# Pad protrusion after yield when the dielectric gives way

A laterally confined, perfectly plastic pad of height $h$ with a free top, heated by $\Delta T$ beyond yield, rises above the surrounding dielectric by

$$u_0=h\left[3(\alpha_p-\alpha_d)\Delta T-\frac{2(1-2\nu)Y}{E}\right].\tag{1}$$

Here $\alpha_p$, $E$, $\nu$ and $Y$ are the linear expansion coefficient, Young's modulus, Poisson's ratio and yield stress of the pad metal, and $\alpha_d$ is the linear expansion coefficient of the dielectric. The subscript 0 marks the assumption examined here: the dielectric is rigid, so that none of its elastic constants appears in (1).

### At "laterally confined": the premises

1. The pad is a circular cylinder of radius $a$ that fills a hole through a dielectric layer of the same height. At $\Delta T=0$ both are free of stress and their tops are flush.
2. Both rest on a flat, rigid base, and both tops are free of traction. The base and the side wall transmit pressure, but neither shear nor tension.
3. Strains are small, the temperature is uniform, the material constants do not depend on temperature, and $\alpha_p>\alpha_d$. The temperature rises monotonically, except in the last comment.
4. The pad is isotropic. It is elastic up to the von Mises limit $Y$ and then flows along its stress deviator, without hardening or creep. The flow therefore conserves volume.
5. The dielectric expands thermally but does not deform under load.

Premise 5 will be dropped and the other four kept. Tension is positive, and $z$ is the axis of the pad. Each normal strain $e$ is counted from the free expansion of the dielectric, so it is the total strain minus $\alpha_d\Delta T$. In this convention the thermal strain of the pad is the mismatch

$$m=\Delta\alpha\,\Delta T,\qquad \Delta\alpha=\alpha_p-\alpha_d .$$

### At the factor of three: a balance of volume

Let the wall press on the pad with a pressure $p$. The uniform stress $\sigma_{rr}=\sigma_{\theta\theta}=-p$, $\sigma_{zz}=0$ is in equilibrium, leaves the top free and puts no shear on the wall or base. Its von Mises stress is $p$, so $p\le Y$. Its deviator is proportional to $(-1,-1,2)$, so the plastic strains in the radial, hoop and axial directions are $(-q/2,-q/2,q)$ with $q\ge0$. Adding the thermal, elastic and plastic parts gives the lateral and axial strains of the pad:

$$e_\parallel=m-\frac{(1-\nu)p}{E}-\frac q2,\qquad e_z=m+\frac{2\nu p}{E}+q .\tag{2}$$

The plastic strain cancels in the change of volume,

$$e_z+2e_\parallel=3\,\Delta\alpha\,\Delta T-\frac{2}{3}\frac{p}{K},\qquad K=\frac{E}{3(1-2\nu)},$$

where $K$ is the bulk modulus of the pad. If the dielectric has a uniform vertical strain $e_d$, the step between the two tops is $u=h(e_z-e_d)$, and

$$\frac uh=3\,\Delta\alpha\,\Delta T-\frac{2}{3}\frac{p}{K}-2e_\parallel-e_d .\tag{3}$$

The four terms are the excess thermal volume of the pad, its elastic compression, the widening of the hole and the rise of the dielectric. Equation (3) holds before and after yield, and premise 5 has not been used in it.

### At the missing dielectric modulus: where rigidity enters

Premise 5 sets $e_\parallel=e_d=0$, and this acts in two places. First, it fixes the onset of yield. With $q=0$ the first of equations (2) gives $p=Em/(1-\nu)$, which reaches $Y$ at $m=(1-\nu)Y/E$. Up to that point the second equation gives $u=hm(1+\nu)/(1-\nu)$.

Second, it removes the last two terms of (3). With $p=Y$, what remains is (1). The removed terms are elastic strains caused by the same pressure that compresses the pad. They are therefore of first order in $Y$, like the term $\tfrac{2}{3}Y/K$ that is kept, and the comparison between them is a comparison of moduli.

### In place of premise 5: an elastic ring

Take the dielectric to be isotropic and linearly elastic, with Young's modulus $E_d$, Poisson's ratio $0<\nu_d<1/2$ and shear modulus $G_d=E_d/[2(1+\nu_d)]$. Let it occupy the ring $a\le r\le b$, whose outer rim is free of shear and follows the free thermal expansion of the dielectric. This cell is the model adopted for one pad of an array with metal area fraction $f=a^2/b^2$. An isolated pad is the limit $f\to0$.

Let $w(r)$ be the radial displacement in excess of free expansion, so that $w(b)=0$. Try a state with $\sigma_{zz}=0$ and no shear. Hooke's law reads

$$\sigma_{rr}=\frac{E_d}{1-\nu_d^2}\left(w'+\nu_d\frac wr\right),\qquad \sigma_{\theta\theta}=\frac{E_d}{1-\nu_d^2}\left(\frac wr+\nu_d w'\right).$$

Radial equilibrium, $\sigma_{rr}'+(\sigma_{rr}-\sigma_{\theta\theta})/r=0$, becomes $w''+w'/r-w/r^2=0$. Its solution is $w=Ar+B/r$, with

$$\sigma_{rr}=\frac{E_dA}{1-\nu_d}-\frac{E_dB}{(1+\nu_d)r^2},\qquad \sigma_{\theta\theta}=\frac{E_dA}{1-\nu_d}+\frac{E_dB}{(1+\nu_d)r^2}.\tag{4}$$

The sum of these stresses does not depend on $r$. The vertical strain

$$e_d=-\frac{\nu_d}{E_d}(\sigma_{rr}+\sigma_{\theta\theta})=-\frac{2\nu_dA}{1-\nu_d}$$

is thus uniform, as (3) requires. The top of the ring stays flat and no shear strain arises. The trial state consequently satisfies the three-dimensional equations and premise 2 for any ratio $h/a$.

The conditions $w(b)=0$ and $\sigma_{rr}(a)=-p$ give

$$A=-f\frac{B}{a^2},\qquad \frac{B}{a^2}=\frac{(1-\nu_d^2)\,p}{E_dD},\qquad D=1-\nu_d+f(1+\nu_d).$$

The pad stays in contact with the wall, so $e_\parallel=w(a)/a$. The two strains that premise 5 had set to zero are $e_\parallel=c_rp$ and $e_d=c_zp$, with the compliances

$$c_r=\frac{(1-\nu_d^2)(1-f)}{E_dD},\qquad c_z=\frac{2\nu_d(1+\nu_d)f}{E_dD}.\tag{5}$$

By (4) the hoop stress at the wall is $p\,[1-\nu_d-f(1+\nu_d)]/D$, which does not exceed $Y$. The elastic ring is thus required to bear a hoop tension of up to $Y$ without cracking.

### At the bracket: the correction

The compliances enter (3) in the combination

$$2c_r+c_z=\frac{g}{G_d},\qquad g=\frac{1-\nu_d-f(1-2\nu_d)}{1-\nu_d+f(1+\nu_d)},$$

so that at every stage of heating

$$\frac uh=3\,\Delta\alpha\,\Delta T-\left(\frac{2}{3}\frac{1}{K}+\frac{g}{G_d}\right)p .\tag{6}$$

Beyond yield $p=Y$. Under premises 1 to 4, with the elastic ring as the wall, the protrusion is

$$\boxed{u=h\left[3\,\Delta\alpha\,\Delta T-\frac{2(1-2\nu)Y}{E}-\frac{gY}{G_d}\right]}\tag{7}$$

The correction to (1) is $-hgY/G_d$. The yield condition of the pad fixes the load on the wall, whatever the compliance of that wall. At given $\nu_d$ and $f$, the term linear in $1/E_d$ is therefore the whole correction within this model.

The factor $g$ equals 1 at $f=0$ and tends to $\nu_d/2$ as $f\to1$. In between,

$$\frac{dg}{df}=-\frac{(1-\nu_d)(2-\nu_d)}{D^2}<0 .$$

Hence the correction lowers the protrusion at every pad density, and lowers it most for an isolated pad. Pads of equal height protrude further in a dense array than in a sparse one, whereas (1) contains no dependence on density.

For the isolated pad $A=0$ and $e_d=0$, and the wall moves outward by $aY/(2G_d)$. Multiplying by the wall area $2\pi ah$ shows that the hole gains the volume $\pi a^2hY/G_d$. Dividing this volume by the top area $\pi a^2$ recovers the lost height $hY/G_d$, in which the radius has cancelled.

### At "beyond yield": the threshold moves

Setting $e_\parallel=c_rp$ in (2) gives

$$m=\left(\frac{1-\nu}{E}+c_r\right)p+\frac q2 .\tag{8}$$

The pad and the wall share the mismatch as two springs in series. While $q=0$ the pressure grows in proportion to $m$, and it reaches $Y$ at

$$m_Y=\Delta\alpha\,\Delta T_Y=\left(\frac{1-\nu}{E}+c_r\right)Y .\tag{9}$$

Equation (7) applies for $\Delta T\ge\Delta T_Y$, where (8) gives $q=2(m-m_Y)$. Below this threshold, (2) and (5) give

$$u=\kappa hm,\qquad \kappa=1+\frac{2\nu/E-c_z}{(1-\nu)/E+c_r}.\tag{10}$$

The factor $\kappa$ returns to $(1+\nu)/(1-\nu)$ as $E_d\to\infty$. Between the rigid-wall threshold and $\Delta T_Y$, equation (1) treats as plastic a pad that is still elastic.

### At "three times the mismatch": the slope survives

Differentiating (6) with respect to temperature gives

$$\frac1h\frac{du}{dT}=3\,\Delta\alpha-\left(\frac{2}{3}\frac{1}{K}+\frac{g}{G_d}\right)\frac{dp}{dT}.$$

After yield $dp/dT=0$, and the elastic strains of both pad and wall stop changing. The incremental expansion coefficient of the step is then $3\,\Delta\alpha$, as it is for a rigid wall. The line (7) is the line (1) shifted to higher temperature by

$$\Delta T_s=\frac{gY}{3G_d\,\Delta\alpha}.\tag{11}$$

The slope after yield is thus independent of the elastic constants of the wall and of $f$, whereas the intercept depends on them through $g/G_d$. The ratio of the wall term to the elastic term of the pad in (7) is

$$\eta=\frac{3}{2}\frac{gK}{G_d}.\tag{12}$$

If the intercept of the line (7) at $\Delta T=0$ is interpreted with (1), it returns the apparent yield stress $(1+\eta)Y$. For (1) to give the intercept correctly, the dielectric must satisfy $G_d\gg\tfrac{3}{2}gK$.

### At the numbers: aluminium in silicon dioxide

Take aluminium pads with $Y$ = 80 MPa and $h$ = 1000 nm, heated by 200 K. The compiled room-temperature elastic constants (listed by Blaschke) are $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. The compiled expansion coefficient (Kaye and Laby) is $\alpha_p$ = 23.1 ppm/K. By premise 3 these values are kept throughout the heating.

To meet premise 4, use $K=(C_{11}+2C_{12})/3$ and define the shear modulus $G$ of the pad as the mean of the Voigt and Reuss averages,

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

This gives $K$ = 75.9 GPa and $G$ = 26.1 GPa. Then $E=9G/(3+G/K)$ is 70.4 GPa and $\nu=E/(2G)-1$ is 0.345. The choice of shear average affects (9) and (10), but drops out of (7), where the elasticity of the pad enters through $K$.

Represent the silicon dioxide by a model oxide with the assumed values $E_d$ = 70 GPa, $\nu_d$ = 0.2 and $\alpha_d$ = 0.5 ppm/K. Then $G_d$ = 29.2 GPa and $\Delta\alpha$ = 22.6 ppm/K. All the results that follow belong to this model.

The thermal term $3hm$ is 13.6 nm and the elastic term of the pad removes 0.703 nm, so (1) predicts 12.9 nm. Equations (7), (9) and (10) give the following values, with the pad beyond yield in every row.

| Wall | $g$ | $\Delta T_Y$ (K) | $\kappa$ | $u$ (nm) | $(u_0-u)/u_0$ (%) |
|---|---|---|---|---|---|
| rigid | – | 32.9 | 2.06 | 12.9 | 0 |
| elastic, isolated pad | 1 | 93.6 | 1.37 | 10.1 | 21.3 |
| elastic, $f$ = 0.1 | 0.804 | 80.4 | 1.40 | 10.7 | 17.2 |
| elastic, $f$ = 0.25 | 0.591 | 66.0 | 1.44 | 11.2 | 12.6 |
| elastic, $f$ = 0.5 | 0.357 | 50.3 | 1.52 | 11.9 | 7.62 |

For the isolated pad the wall removes 2.74 nm, which is $\eta$ = 3.90 times the elastic term kept in (1). The apparent yield stress would be 392 MPa. Even at the highest density in the table, $\eta$ = 1.39, so the wall term is the larger of the two.

The plot below follows the protrusion of the aluminium pad, with $h$ = 1000 nm and $Y$ = 80 MPa, from (10) below yield to (7) beyond it, for a rigid wall and for the model oxide at three pad densities. Each curve bends at its own threshold $\Delta T_Y$, which moves from 32.9 K for the rigid wall to 93.6 K for the isolated pad. Beyond yield the lines are parallel, with the common slope $3h\,\Delta\alpha$, and the sparser the array, the further its line lies below that of the rigid wall.

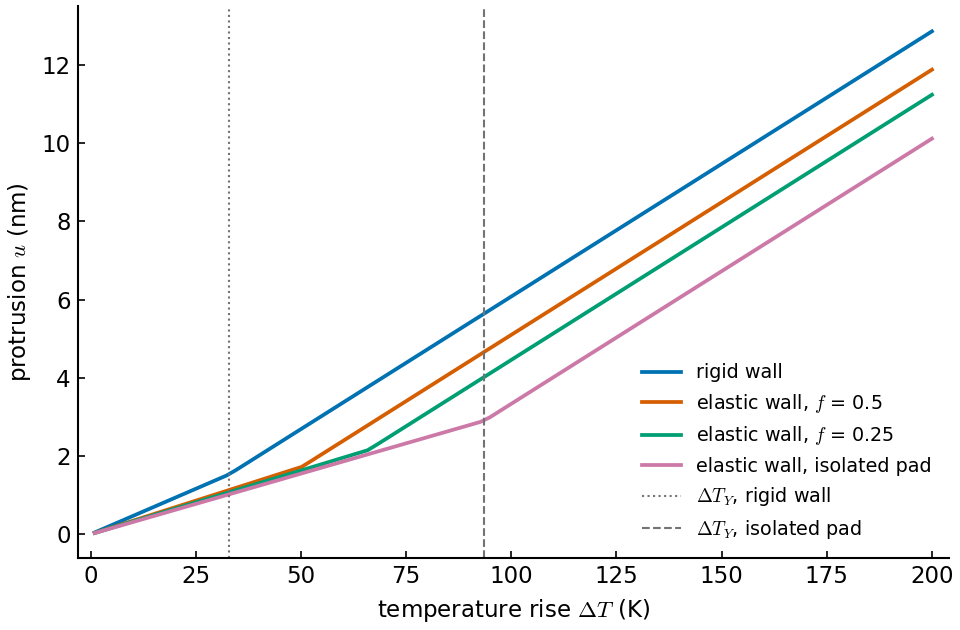

Beyond yield the correction is a fixed length while $u_0$ grows with temperature, so its relative size falls on further heating. For the isolated pad it is 48.6 % of $u_0$ at the onset of yield and 21.3 % at a rise of 200 K.

### At the bonding step: closing a recess

Bond two mirror-image layers at their dielectric faces, with no applied load and with the bases free to move apart. The dielectric top in the solution above is flat and free of traction, so the same solution holds on each side of the bond plane until the pads meet. Let each pad start recessed by $s\ll h$, and treat $s$ as a small displacement. The pads touch when $u=s$, which by (7) requires

$$\Delta T_c=\frac{1}{3\,\Delta\alpha}\left(\frac sh+\frac{2}{3}\frac{Y}{K}+\frac{gY}{G_d}\right),\tag{13}$$

provided $\Delta T_c\ge\Delta T_Y$. For $s$ = 8 nm the rigid wall gives 128 K and the elastic wall around an isolated pad gives 169 K. Both lie above the elastic-wall threshold, and their difference is the shift (11), 40.5 K. At the temperature predicted with a rigid wall, the two pads are still separated by $2hY/G_d$ = 5.49 nm.

### At the return to the starting temperature

Cool a pad with a free top from a peak mismatch $m_{\max}>m_Y$. It unloads elastically at fixed $q=2(m_{\max}-m_Y)$. By (8) the pressure vanishes when $m$ has fallen to $q/2$. The wall carries no tension, so further cooling opens a gap at the side and leaves both bodies free of stress. At $\Delta T=0$ the second of equations (2) gives the permanent step

$$u_{\rm res}=hq=2h(m_{\max}-m_Y).\tag{14}$$

By (9) the elastic wall lowers this step by $2hc_rY$. For the isolated aluminium pad of the model, taken through a cycle of 200 K, the permanent step is 4.81 nm, against 7.55 nm with a rigid wall.